Appendix. Effective diffusivity of oxygen in silicon with fast dimers

1. Premises and conventions

Dissolved oxygen is described by two mobile species. The monomer Oi is a single interstitial oxygen atom, with concentration C1. The dimer O2i contains two oxygen atoms and has concentration C2. Both concentrations count particles per volume of silicon, so the total concentration of oxygen atoms is

C_T = C1 + 2 C2. (1)

The coordinate x measures depth below the wafer surface. A flux is positive when it points into the wafer, so out-diffusion has a negative flux. The derivation rests on four premises.

(a) The solution is dilute, both species are neutral, and temperature and stress are uniform. Each species then obeys Fick's law with its own constant diffusivity, D1 for monomers and D2 for dimers, where D2 > D1 > 0.

(b) The two species interconvert through Oi + Oi ⇌ O2i. The net number of dimers formed per volume and time is

R = k_f C1² − k_r C2, (2)

where k_f and k_r are positive constants. The forward term counts dimers formed, not monomers consumed.

(c) The reaction is fast enough to keep the species in local equilibrium at every depth:

C2 = κ C1², κ = k_f/k_r. (3)

The constant κ has the dimension of a volume.

(d) There are no other sinks or sources of oxygen inside the wafer: no precipitates, no traps and no larger clusters.

2. Balance of oxygen atoms

Each dimer formed removes two monomers. The balances of the two species are therefore

∂C1/∂t = D1 ∂²C1/∂x² − 2R, (4)
∂C2/∂t = D2 ∂²C2/∂x² + R. (5)

Local equilibrium does not permit R to be set to zero in these equations. By (2) and (3), R = k_r (κ C1² − C2). This is the product of a large rate constant and a small departure from equilibrium, and it can stay finite as the departure tends to zero. The reaction term is removed by adding twice equation (5) to equation (4):

∂C_T/∂t = D1 ∂²C1/∂x² + 2 D2 ∂²C2/∂x². (6)

This is the conservation law ∂C_T/∂t = −∂J/∂x with the flux of oxygen atoms

J = −D1 ∂C1/∂x − 2 D2 ∂C2/∂x. (7)

The factor 2 in (7) appears because each migrating dimer carries two atoms.

3. The effective diffusivity

Differentiating the equilibrium condition (3) with respect to depth gives

∂C2/∂x = 2 κ C1 ∂C1/∂x. (8)

This second factor 2 comes from the quadratic mass-action law. Inserting (8) into (7) gives

J = −(D1 + 4 κ C1 D2) ∂C1/∂x. (9)

The gradient of the total concentration follows from (1) and (8):

∂C_T/∂x = (1 + 4 κ C1) ∂C1/∂x. (10)

The bracket in (10) is positive, so ∂C1/∂x can be eliminated between (9) and (10). With the abbreviation

b = 4 κ C1, (11)

the result is

J = −D_eff ∂C_T/∂x, D_eff = (D1 + b D2)/(1 + b) = (D1 + 4 κ C1 D2)/(1 + 4 κ C1). (12)

The total concentration therefore obeys

∂C_T/∂t = ∂/∂x (D_eff ∂C_T/∂x). (13)

D_eff must stay inside the outer derivative, because it depends on the local concentration. Its derivative with respect to b is (D2 − D1)/(1 + b)², which is positive. D_eff therefore rises with concentration, from D1 at b = 0 towards D2 as b → ∞.

4. Expression in terms of total oxygen

Equations (1) and (3) give the quadratic equation 2 κ C1² + C1 − C_T = 0. Its non-negative root is

C1 = (S − 1)/(4κ), S = √(1 + 8 κ C_T). (14)

Hence b = S − 1, and (12) becomes

D_eff = D2 − (D2 − D1)/S. (15)

Equations (13) and (15) form a closed diffusion equation for C_T.

5. Population and transport

The fraction of oxygen atoms bound in dimers is

f = 2 C2/C_T = 2 κ C1/(1 + 2 κ C1) = b/(2 + b). (16)

The fraction of the oxygen flux carried by dimers is the second term of (9) divided by the sum of both terms:

φ = b D2/(D1 + b D2). (17)

The two fractions differ because φ weights the dimers with their diffusivity and with the steeper relative gradient of C2. Dimers carry more than half of the flux when φ > 1/2, that is, when

4 κ C1 D2 > D1, or C1 > C1* = D1/(4 κ D2). (18)

At this threshold b = D1/D2. Equation (16) then gives the bound fraction

f* = D1/(2 D2 + D1). (19)

For D2 much larger than D1, f* is close to D1/(2 D2). A small population of dimers can therefore dominate the transport. The condition is set by the product of population and mobility, not by the population alone.

6. Local equilibrium as a long-wavelength limit

Premise (c) can be tested within the kinetic equations (4) and (5). Consider a uniform equilibrium state with monomer concentration C1 and b = 4 κ C1. Add small disturbances a1 cos(qx) exp(−st) to the monomer concentration and a2 cos(qx) exp(−st) to the dimer concentration. To first order, the reaction rate has the amplitude

2 k_f C1 a1 − k_r a2 = k_r (b a1/2 − a2), (20)

because k_f C1 = k_r b/4. Equations (4) and (5) become

(D1 q² + k_r b − s) a1 = 2 k_r a2, (21)
(D2 q² + k_r − s) a2 = (k_r b/2) a1. (22)

A non-zero solution requires p(s) = 0, where

p(s) = (D1 q² + k_r b − s)(D2 q² + k_r − s) − k_r² b. (23)

Expanding the product gives p(s) = s² − T s + Δ, with

T = (D1 + D2) q² + k_r (1 + b), (24)
Δ = q² [D1 D2 q² + k_r (D1 + b D2)]. (25)

The discriminant T² − 4Δ equals the square of the difference of the two diagonal terms plus 4 k_r² b, so it is positive and both roots are real. The smaller root is

s = 2Δ/[T + √(T² − 4Δ)]. (26)

As q → 0, T and the square root both tend to k_r (1 + b), while Δ/q² tends to k_r (D1 + b D2). Therefore

s/q² → (D1 + b D2)/(1 + b) = D_eff. (27)

The slow decay reproduces (12) without imposing local equilibrium beforehand. The other root tends to k_r (1 + b) and describes the relaxation of the reaction.

The departure from equilibrium at finite q can be bounded. Direct substitution into (23) gives

p(D1 q²) = k_r b (D2 − D1) q² > 0, (28)
p(D2 q²) = −k_r (D2 − D1) q² < 0. (29)

The parabola p(s) opens upwards. By (29), D2 q² lies between the two roots. Since D1 q² is smaller than D2 q² and p is positive there, D1 q² lies below the smaller root. Hence D1 q² < s < D2 q² for the slow mode. Equation (22) gives its amplitude ratio:

a2/a1 = (b/2)/[1 + (D2 q² − s)/k_r]. (30)

Local equilibrium requires a2/a1 = dC2/dC1 = 2 κ C1 = b/2. The second term in the denominator of (30) is positive and smaller than

ε = (D2 − D1) q²/k_r. (31)

For these small disturbances, ε ≪ 1 is thus sufficient for the dimers to follow the monomers in local equilibrium.

7. Numerical illustration: out-diffusion at 500 °C

Consider a model silicon wafer at 500 °C. An earlier heat treatment has left the oxygen profile

C_T(x) = C_b erf(x/w), (32)

with bulk concentration C_b = 8 × 10¹⁷ cm⁻³ and width w = 10⁻³ cm. The surface is held at zero oxygen concentration. The wafer is taken as thick enough for the profile near one face to be treated separately. The following parameters are assumed for the model at this temperature:

D1 = 5 × 10⁻¹⁸ cm²/s,
D2 = 10⁻¹³ cm²/s,
κ = 10⁻²² cm³,
k_r = 0.05 s⁻¹.

The results below therefore belong to the model. They describe the start of the anneal, with the dimers already in local equilibrium.

For a small disturbance of wavenumber q = 1/w about the bulk concentration, (31) gives ε = 2.0 × 10⁻⁶. The slow decay rate (26) differs from D_eff q² by a relative amount of 1.7 × 10⁻⁶. On the length scale w, the model thus meets the criterion of Section 6.

The threshold (18) is C1* = 1.25 × 10¹⁷ cm⁻³. At this concentration a fraction f* = 2.50 × 10⁻⁵ of the oxygen atoms is bound in dimers. The profile (32) reaches the corresponding total concentration, C1* + 2 κ C1*², at x/w = 0.139. Since C_T rises with depth, dimers carry more than half of the flux everywhere below this depth.

Differentiating (32) and using (12) gives the outward flux

|J| = D_eff [2 C_b/(√π w)] exp(−x²/w²). (33)

Equations (14) to (17) and (33) give the following values at three depths.

At x/w = 0.1:
C_T = 9.00 × 10¹⁶ cm⁻³
bound fraction f = 1.80 × 10⁻⁵
D_eff = 8.60 × 10⁻¹⁸ cm²/s
dimer share of the flux φ = 0.419
outward flux |J| = 7680 cm⁻² s⁻¹

At x/w = 0.5:
C_T = 4.16 × 10¹⁷ cm⁻³
bound fraction f = 8.33 × 10⁻⁵
D_eff = 2.17 × 10⁻¹⁷ cm²/s
dimer share of the flux φ = 0.769
outward flux |J| = 1.52 × 10⁴ cm⁻² s⁻¹

At x/w = 1:
C_T = 6.74 × 10¹⁷ cm⁻³
bound fraction f = 1.35 × 10⁻⁴
D_eff = 3.20 × 10⁻¹⁷ cm²/s
dimer share of the flux φ = 0.844
outward flux |J| = 1.06 × 10⁴ cm⁻² s⁻¹

At x/w = 0.5, D_eff is 4.33 times the monomer diffusivity, although the bound fraction is 8.33 × 10⁻⁵. At the surface, C1 = 0 and D_eff = D1. The flux leaving the wafer at the start of the anneal is therefore

|J(0)| = 2 D1 C_b/(√π w) = 4510 cm⁻² s⁻¹. (34)

This is smaller than the outward flux arriving from below at x/w = 0.5. The layer between that depth and the surface consequently gains oxygen at the net rate 1.07 × 10⁴ cm⁻² s⁻¹. In this model the dimers first carry oxygen from the interior towards the surface region, while the initial loss through the surface is set by the monomer diffusivity.

Depth x/w is the variable in the plot of the outward flux (33) and its monomer and dimer parts at the start of the anneal, with C_b = 8 × 10¹⁷ cm⁻³, w = 10⁻³ cm and the assumed D1, D2 and κ held fixed. The monomer part falls steadily from the surface inwards, whereas the dimer part starts from zero, overtakes it at x/w = 0.139 and gives the total flux a maximum inside the wafer. Oxygen accumulates on the surface side of this maximum and is depleted on the deeper side.

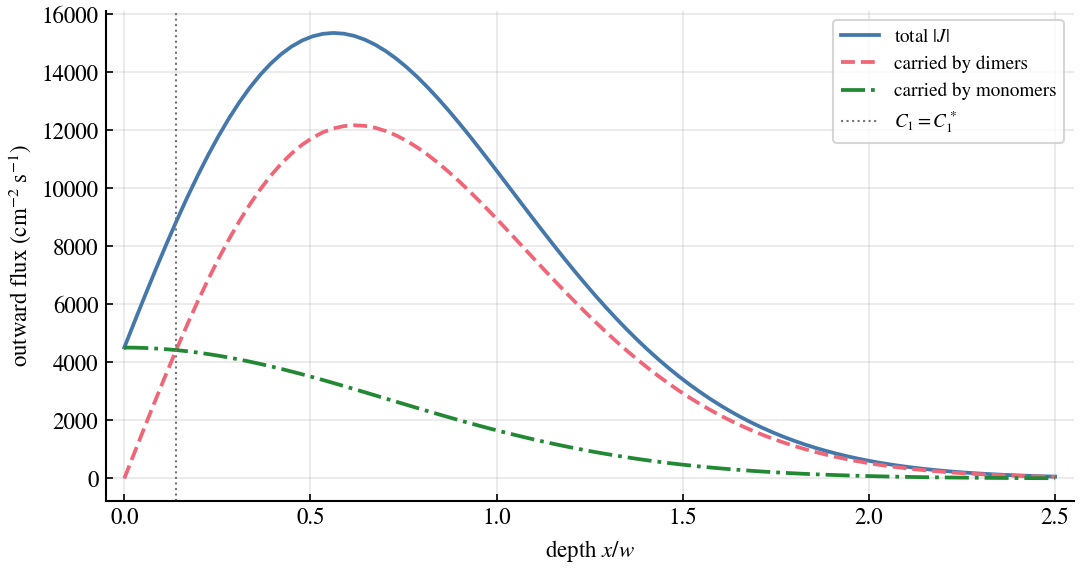

